# Bixon–Jortner dilution of a bright level

A bright level coupled with equal strength to an evenly spaced ladder of dark levels shares its intensity among the eigenstates of the coupled system. Its population decays exponentially up to a recurrence time set by the ladder spacing. We derive the eigenvalues, the line intensities and the survival probability, and then evaluate them for a model of the $S_1\to S_0$ decay of azulene.

## Premises and conventions

Let $\Phi_0$ and $\Phi_1$ be real, orthonormal adiabatic electronic functions of two singlet states $S_0$ and $S_1$. They depend parametrically on mass-weighted nuclear coordinates $Q_k$. Rotation is left out, and the nuclear kinetic energy is $T_N=-\tfrac12\hbar^2\sum_k\partial_k^2$ with $\partial_k=\partial/\partial Q_k$.

The Born–Oppenheimer basis consists of one vibrational level of $S_1$, $|s\rangle=\Phi_1\chi_s$, and vibrational levels of $S_0$, $|l\rangle=\Phi_0\chi_l$. Each $\chi$ is an eigenfunction of the block of the molecular Hamiltonian that is diagonal in its electronic state, so the states $|l\rangle$ are not coupled to one another.

The electronic Hamiltonian is diagonal in $\Phi_0$ and $\Phi_1$, so the coupling between $|s\rangle$ and $|l\rangle$ comes from $T_N$. Apply the product rule to $T_N\Phi_1\chi_s$ and project on $\Phi_0\chi_l$. The term containing $\partial_k^2\chi_s$ drops out because $\langle\Phi_0|\Phi_1\rangle=0$, which leaves the non-adiabatic coupling

$$
v_l=-\hbar^2\sum_k\Big\langle\chi_l\Big|\,\langle\Phi_0|\partial_k\Phi_1\rangle\,\partial_k+\tfrac12\langle\Phi_0|\partial_k^2\Phi_1\rangle\,\Big|\chi_s\Big\rangle .
$$

The inner brackets are integrals over the electrons, and the outer bracket is an integral over the nuclei. The model is defined by five premises.

1. **State space.** The orthonormal states $|s\rangle$ and $|l\rangle$ span the space. The energy of $|s\rangle$ is the zero of energy.
2. **Ladder.** The state $|l\rangle$ has energy $\delta+l\varepsilon$, where $l$ runs over all integers, $\varepsilon>0$ is the spacing and $0\le\delta<\varepsilon$ is an offset. A sum over $l$ means the limit of the sum over $-L\le l\le L$ as $L\to\infty$.
3. **Coupling.** Every $v_l$ has the same real value $v>0$.
4. **Brightness.** The transition dipole from the initial state of the absorption is $\mu$ for $|s\rangle$, the bright state, and zero for each $|l\rangle$, the dark states.
5. **Preparation and isolation.** The molecule is in $|s\rangle$ at $t=0$ and then evolves without fields, emission or collisions.

Premises 1 to 3 give the Hamiltonian

$$
H=\sum_l(\delta+l\varepsilon)\,|l\rangle\langle l|+v\sum_l\big(|l\rangle\langle s|+|s\rangle\langle l|\big).
$$

We keep $\hbar$ explicit and define an energy $\Gamma$, a rate $\gamma$ and a time $t_r$:

$$
\Gamma=\frac{2\pi v^2}{\varepsilon},\qquad \gamma=\frac{\Gamma}{\hbar},\qquad t_r=\frac{2\pi\hbar}{\varepsilon}. \tag{1}
$$

No premise restricts the ratio $v/\varepsilon$.

## Eigenvalues

Write an eigenstate as $|\psi\rangle=a|s\rangle+\sum_l c_l|l\rangle$. Projecting $H|\psi\rangle=E|\psi\rangle$ on $\langle s|$ and on $\langle l|$ gives

$$
Ea=v\sum_l c_l,\qquad (E-\delta-l\varepsilon)\,c_l=va. \tag{2}
$$

Suppose that $a=0$. The second equation then allows at most one nonzero $c_l$, because the ladder energies are distinct, and the first equation forces that coefficient to vanish too. Hence every eigenstate has $a\neq0$. The second equation now shows that $E$ differs from every ladder energy, so we may divide:

$$
c_l=\frac{va}{E-\delta-l\varepsilon}. \tag{3}
$$

Inserting this in the first equation of (2) and cancelling $a$ gives

$$
E=v^2\sum_l\frac{1}{E-\delta-l\varepsilon}.
$$

The sum follows from the partial-fraction expansion of the cotangent, valid for any complex $x$ that is not an integer, with the symmetric summation of premise 2:

$$
\sum_l\frac{1}{x-l}=\pi\cot\pi x. \tag{4}
$$

With $x=(E-\delta)/\varepsilon$, the eigenvalue condition becomes

$$
\boxed{E=\frac{\pi v^2}{\varepsilon}\cot\frac{\pi(E-\delta)}{\varepsilon}} \tag{5}
$$

The prefactor is $\Gamma/2$. When a dark level is degenerate with the bright level, $\delta=0$ and the condition reads $E=(\pi v^2/\varepsilon)\cot(\pi E/\varepsilon)$.

Between two adjacent ladder energies the right side of (5) falls monotonically from $+\infty$ to $-\infty$, while the left side rises. Each such interval therefore contains one eigenvalue. We call $E_n$ the one with $\delta+n\varepsilon<E_n<\delta+(n+1)\varepsilon$.

In that interval the angle $\pi(E_n-\delta)/\varepsilon-n\pi$ lies between $0$ and $\pi$, and its cotangent is $2E_n/\Gamma$. The angle thus equals $\pi/2-\arctan(2E_n/\Gamma)$. Dividing by $\pi$ and rearranging puts (5) in a form without poles:

$$
N(E_n)=n+\frac12+\frac{\delta}{\varepsilon},\qquad N(E)=\frac{E}{\varepsilon}+\frac1\pi\arctan\frac{2E}{\Gamma}. \tag{6}
$$

The function $N$ increases monotonically and grows by one from each eigenvalue to the next, so it counts the lines.

## Line intensities

By premise 4, the transition dipole to the normalised eigenstate $|\psi_n\rangle$ is $\mu$ times the complex conjugate of its coefficient $a$. We define the intensity as the squared transition dipole in units of $|\mu|^2$, which is $w_n=|\langle s|\psi_n\rangle|^2=|a|^2$.

The normalisation $|a|^2+\sum_l|c_l|^2=1$ and (3) give

$$
\frac1{w_n}=1+v^2\sum_l\frac{1}{(E_n-\delta-l\varepsilon)^2}.
$$

Differentiating (4) with respect to $x$ supplies this sum:

$$
\sum_l\frac1{(x-l)^2}=\pi^2\big(1+\cot^2\pi x\big).
$$

At an eigenvalue, (5) replaces the cotangent by $2E_n/\Gamma$. From (1) we also have $\pi^2v^2/\varepsilon^2=(\Gamma/2)^2/v^2$. Together these give

$$
\frac1{w_n}=1+\frac{(\Gamma/2)^2}{v^2}\left(1+\frac{E_n^2}{(\Gamma/2)^2}\right)=\frac{v^2+(\Gamma/2)^2+E_n^2}{v^2},
$$

and therefore

$$
\boxed{w_n=w(E_n),\qquad w(E)=\frac{v^2}{E^2+v^2+(\Gamma/2)^2}} \tag{7}
$$

The lines lie on a Lorentzian envelope that does not depend on $\delta$. Its half width at half maximum is

$$
b=\sqrt{v^2+(\Gamma/2)^2}.
$$

Completeness of the eigenstates gives $\sum_n w_n=\langle s|s\rangle=1$, so the coupling conserves the total intensity. No line carries more than $w(0)=1/(1+\pi^2v^2/\varepsilon^2)$. As $v/\varepsilon$ grows, the fixed total is therefore spread over more and more lines, which is the dilution of the bright level.

## Survival probability

Write the evolving state as $A(t)|s\rangle+\sum_l C_l(t)|l\rangle$. The survival probability is $P(t)=|A(t)|^2$. The time-dependent Schrödinger equation reads

$$
i\hbar\dot A=v\sum_l C_l,\qquad i\hbar\dot C_l=(\delta+l\varepsilon)C_l+vA,
$$

with $A(0)=1$ and $C_l(0)=0$ by premise 5.

### Laplace transform

Define $\tilde A(p)=\int_0^\infty e^{-pt}A(t)\,dt$, and $\tilde C_l(p)$ likewise. These integrals converge for $\operatorname{Re}p>0$ because no amplitude exceeds one in modulus. The transformed equations are

$$
i\hbar\,(p\tilde A-1)=v\sum_l\tilde C_l,\qquad (i\hbar p-\delta-l\varepsilon)\,\tilde C_l=v\tilde A .
$$

Eliminating $\tilde C_l$ and summing with (4) gives

$$
i\hbar\,(p\tilde A-1)=\frac{\Gamma}{2}\,\tilde A\cot y,\qquad y=\frac{\pi(i\hbar p-\delta)}{\varepsilon}.
$$

Now use $\cot y=-i(1+q)/(1-q)$ with $q=e^{2iy}$. In terms of $t_r$ and the phase $\theta=2\pi\delta/\varepsilon$, we have $q=e^{-pt_r-i\theta}$. Since $|q|<1$ for $\operatorname{Re}p>0$, the geometric series converges, and division by $i\hbar$ gives

$$
p\tilde A-1=-\frac\gamma2\,\frac{1+q}{1-q}\,\tilde A=-\frac\gamma2\,\tilde A-\gamma\sum_{k=1}^\infty e^{-ik\theta}e^{-kpt_r}\tilde A .
$$

The left side is the transform of $\dot A$. By the shift theorem, $e^{-kpt_r}\tilde A$ is the transform of $\Theta(t-kt_r)A(t-kt_r)$, where $\Theta$ is the unit step function. Inverting term by term yields a delay equation:

$$
\dot A(t)=-\frac\gamma2A(t)-\gamma\sum_{k=1}^\infty e^{-ik\theta}\,\Theta(t-kt_r)\,A(t-kt_r). \tag{8}
$$

### Before the recurrence time

For $t<t_r$ every step function in (8) is zero. The equation reduces to $\dot A=-\gamma A/2$, whose solution with $A(0)=1$ is $A=e^{-\gamma t/2}$. Hence

$$
\boxed{P(t)=e^{-\Gamma t/\hbar},\qquad 0\le t\le t_r=\frac{2\pi\hbar}{\varepsilon}} \tag{9}
$$

This holds for every $v/\varepsilon$ and every offset. The lifetime is $\tau=\hbar/\Gamma$. The rate $\gamma=(2\pi/\hbar)v^2/\varepsilon$ has the form of Fermi's golden rule with the density of dark states $1/\varepsilon$.

From (1), $\gamma t_r=(2\pi v/\varepsilon)^2$, so the population left at the end of the interval is $\exp[-(2\pi v/\varepsilon)^2]$. In the limit $\varepsilon\to0$ at fixed $\Gamma$, the time $t_r$ diverges and (9) applies at every finite time.

### The first recurrence

For $t_r<t<2t_r$ the term $k=1$ enters (8), and its delayed amplitude is known from the first interval:

$$
\dot A=-\frac\gamma2A-\gamma\,e^{-i\theta}e^{-\gamma(t-t_r)/2}.
$$

Multiplying by $e^{\gamma t/2}$ makes the source term constant. Integrating from $t_r$, where $A$ is continuous, gives

$$
A(t)=e^{-\gamma t/2}-\gamma(t-t_r)\,e^{-i\theta}e^{-\gamma(t-t_r)/2}. \tag{10}
$$

The second term is amplitude returning from the ladder. Its modulus peaks at $t=t_r+2\tau$, which lies in the second interval if $\gamma t_r>2$. At that time

$$
P(t_r+2\tau)=e^{-2}\,\big|2e^{-i\theta}-e^{-\gamma t_r/2}\big|^2, \tag{11}
$$

which tends to $4/e^2$ as $\gamma t_r\to\infty$.

How much of the population returns to the bright level at finite coupling, and how soon? The figure shows $P(t)$ from (9) and (10) over the first two intervals, for $\delta=0$ and $v/\varepsilon=1/4$, $1/2$ and $1$. Each curve decays exponentially until $t_r$, and as the coupling grows the recurrence becomes narrower, peaks sooner after $t_r$ and approaches the height $4/e^2$.

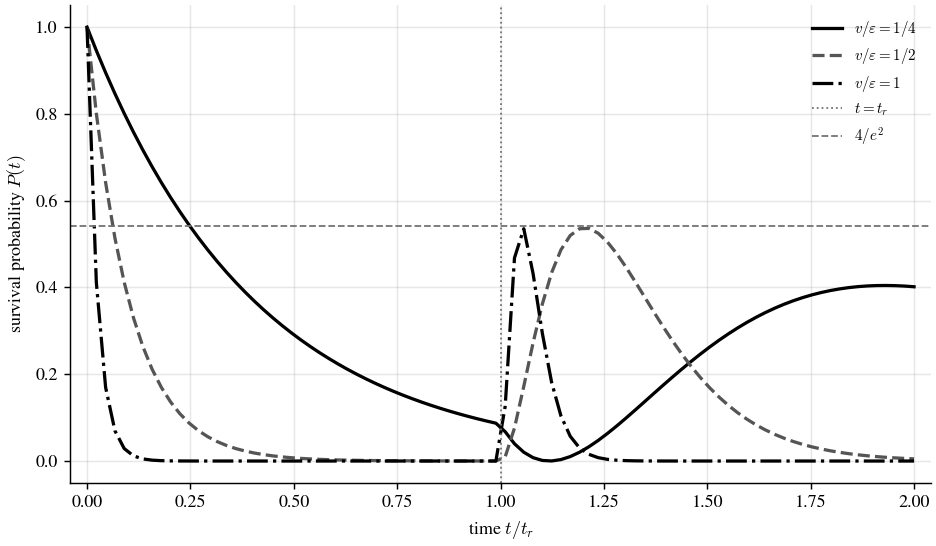

## Line width and dilution factor

The envelope (7) has the full width $2b$, which exceeds the energy $\Gamma$ that sets the decay rate. The two are connected through the density of lines. Differentiating (6) and using $\varepsilon\Gamma/2\pi=v^2$ gives

$$
N'(E)=\frac1\varepsilon+\frac{\Gamma/2\pi}{E^2+(\Gamma/2)^2}=\frac1\varepsilon\,\frac{E^2+b^2}{E^2+(\Gamma/2)^2}.
$$

Let an overbar denote the uniform average over the offset $\delta$. As $\delta$ runs from $0$ to $\varepsilon$ and $n$ runs over the integers, the quantity $n+\tfrac12+\delta/\varepsilon$ in (6) covers the real line once. Changing the integration variable from this quantity to $E$ gives, for any non-negative function $f$,

$$
\overline{\sum_n f(E_n)}=\int_{-\infty}^{\infty}f(E)\,N'(E)\,dE .
$$

The averaged intensity per unit energy is therefore $w(E)N'(E)$. The factor $E^2+b^2$ cancels in this product:

$$
w(E)\,N'(E)=\frac{\Gamma/2\pi}{E^2+(\Gamma/2)^2}. \tag{12}
$$

This is a Lorentzian of unit area and full width $\Gamma=\hbar/\tau$ at half maximum. Half of its area lies in the window $|E|\le\Gamma/2$. By (6), the number of lines in that window is $N(\Gamma/2)-N(-\Gamma/2)=\Gamma/\varepsilon+\tfrac12$, to within one.

To measure the dilution, expand the survival amplitude in eigenstates, $A(t)=\sum_n w_ne^{-iE_nt/\hbar}$. The eigenvalues are distinct, so the cross terms of $|A|^2$ average to zero over long times. The long-time average of $P$ is thus the dilution factor

$$
D=\sum_n w_n^2 .
$$

For $M$ lines of equal intensity $D=1/M$, so we call $1/D$ the effective number of lines.

Its offset average follows from (7), (12) and the integral $\int_{-\infty}^\infty dE/[(E^2+b^2)(E^2+g^2)]=\pi/[bg(b+g)]$ with $g=\Gamma/2$:

$$
\overline D=\int_{-\infty}^\infty w^2N'\,dE=\frac{v^2}{b\,(b+\Gamma/2)}=1-\left(1+\frac{\varepsilon^2}{\pi^2v^2}\right)^{-1/2}. \tag{13}
$$

The last step uses $v^2=(b-\Gamma/2)(b+\Gamma/2)$. For $v/\varepsilon\to0$ we find $\overline D\to1$. For $v/\varepsilon\to\infty$, expanding the square root gives the leading term $\overline D\simeq\varepsilon^2/(2\pi^2v^2)=\varepsilon/(\pi\Gamma)$.

## Illustration: a model of azulene $S_1\to S_0$ decay

Let $|s\rangle$ stand for the vibrationless level of $S_1$, reached by absorption from the vibrationless level of $S_0$. The ladder stands for the highly excited vibrational levels of $S_0$ around the energy of $|s\rangle$. Energies are quoted as wavenumbers, that is, divided by $hc$.

We assume a spacing of 10⁻¹⁰ cm⁻¹, a coupling of 10⁻⁵ cm⁻¹ and the offset $\delta=0$, except where the offset is averaged. These are assumed parameters, so the results belong to the model and are not measured properties of azulene.

| Quantity | Equation | Value |
|---|---|---|
| Width $\Gamma/hc$ | (1) | 6.28 cm⁻¹ |
| Lifetime $\tau$ | (9) | 0.845 ps |
| Recurrence time $t_r$ | (1) | 0.334 s |
| Ratio $t_r/\tau=\gamma t_r$ | (1) | 3.95 × 10¹¹ |
| Lowest positive eigenvalue $E_0/hc$ | (6) | 5.00 × 10⁻¹¹ cm⁻¹ |
| Its intensity $w_0$ | (7) | 1.01 × 10⁻¹¹ |
| Lines between $-\Gamma/2$ and $\Gamma/2$ | (6) | 6.28 × 10¹⁰ |
| Averaged dilution factor $\overline D$ | (13) | 5.07 × 10⁻¹² |
| Effective number of lines $1/\overline D$ | (13) | 1.97 × 10¹¹ |

For $\delta=0$ the spectrum is symmetric about zero, so $E_0$ and $E_{-1}=-E_0$ are the two strongest lines. Each carries the fraction 1.01 × 10⁻¹¹ of the intensity of the bright level. The limiting form $\varepsilon/(\pi\Gamma)$ gives 5.07 × 10⁻¹² and agrees with (13) to the digits shown.

By (9), the population of the bright level falls to the value $\overline D$ at $t=\tau\ln(1/\overline D)$, which is 22.0 ps. It continues to fall exponentially until the recurrence time of 0.334 s. By (11), a further 1.69 ps later the survival probability is 0.541, so more than half of the population of the isolated model molecule has returned to $S_1$.